Hole masses are back from the four-band Luttinger model, with parameters chosen for the exercise rather than fitted to a material. The heavy mass changes a lot with direction and the light one only a little, in the opposite sense. I plotted the reciprocals too, to see whether the two changes are related.

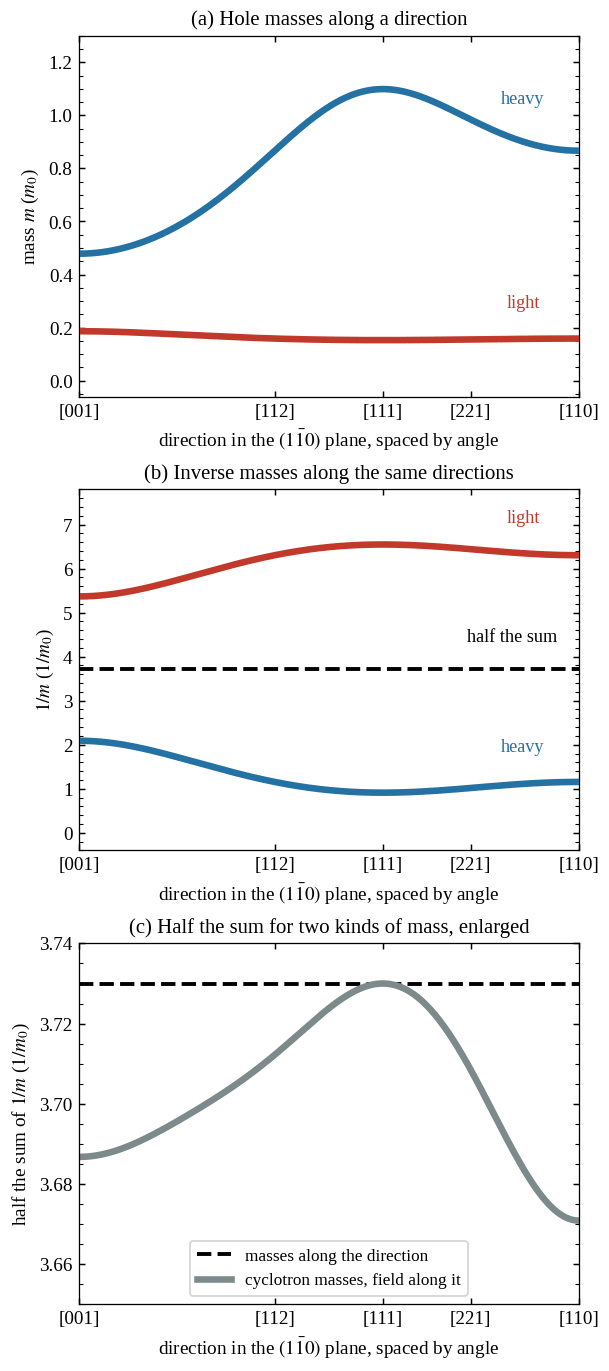

In (b) they are mirror images. Direction enters only through the splitting, which is subtracted from $\gamma_1$ for heavy holes and added for light ones, so half the sum of $1/m$ is $\gamma_1$ everywhere.

Cyclotron masses, in (c), nearly keep this rule, but the grey curve sags and touches the dashed line only at [111]. Why there?

Idea: a classical cyclotron mass is the average of $m$ around the orbit normal to the field. The rule holds for averages of $1/m$, and $1/\langle m\rangle \le \langle 1/m\rangle$. So the grey curve can never rise above $\gamma_1$, and it falls short wherever $m$ varies around the orbit.

Test at the right edge. By symmetry, a field along [110] is equivalent to one along $[1\bar{1}0]$, whose orbit runs through exactly the directions in (a). Six readings of the blue curve, every 18° with the ends at half weight:

- heavy: $\langle m\rangle \approx 0.84\,m_0$, so $1/\langle m\rangle \approx 1.19$; averaging the reciprocals of the same readings gives 1.28. Shortfall 0.09.
- light: $\langle 1/m\rangle \approx 2(3.73) - 1.28 = 6.18$; the computed cyclotron mass, $0.1625\,m_0$, gives 6.15. Shortfall 0.03.

Half the total is 0.06 (all in $1/m_0$). Measured against the grey curve's drop at [110], that accounts for the sag, most of it from the heavy holes.

And [111]? That orbit passes through directions of type [110] and [112]. Compare the blue curve at those two ticks in (a). The mass is in fact constant all the way round, so averaging costs nothing.

For the lab: with $B$ along [111], the mean of the two inverse cyclotron masses is $\gamma_1$ itself, warping included. This is the classical limit; low Landau levels of holes depart from it.

A run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
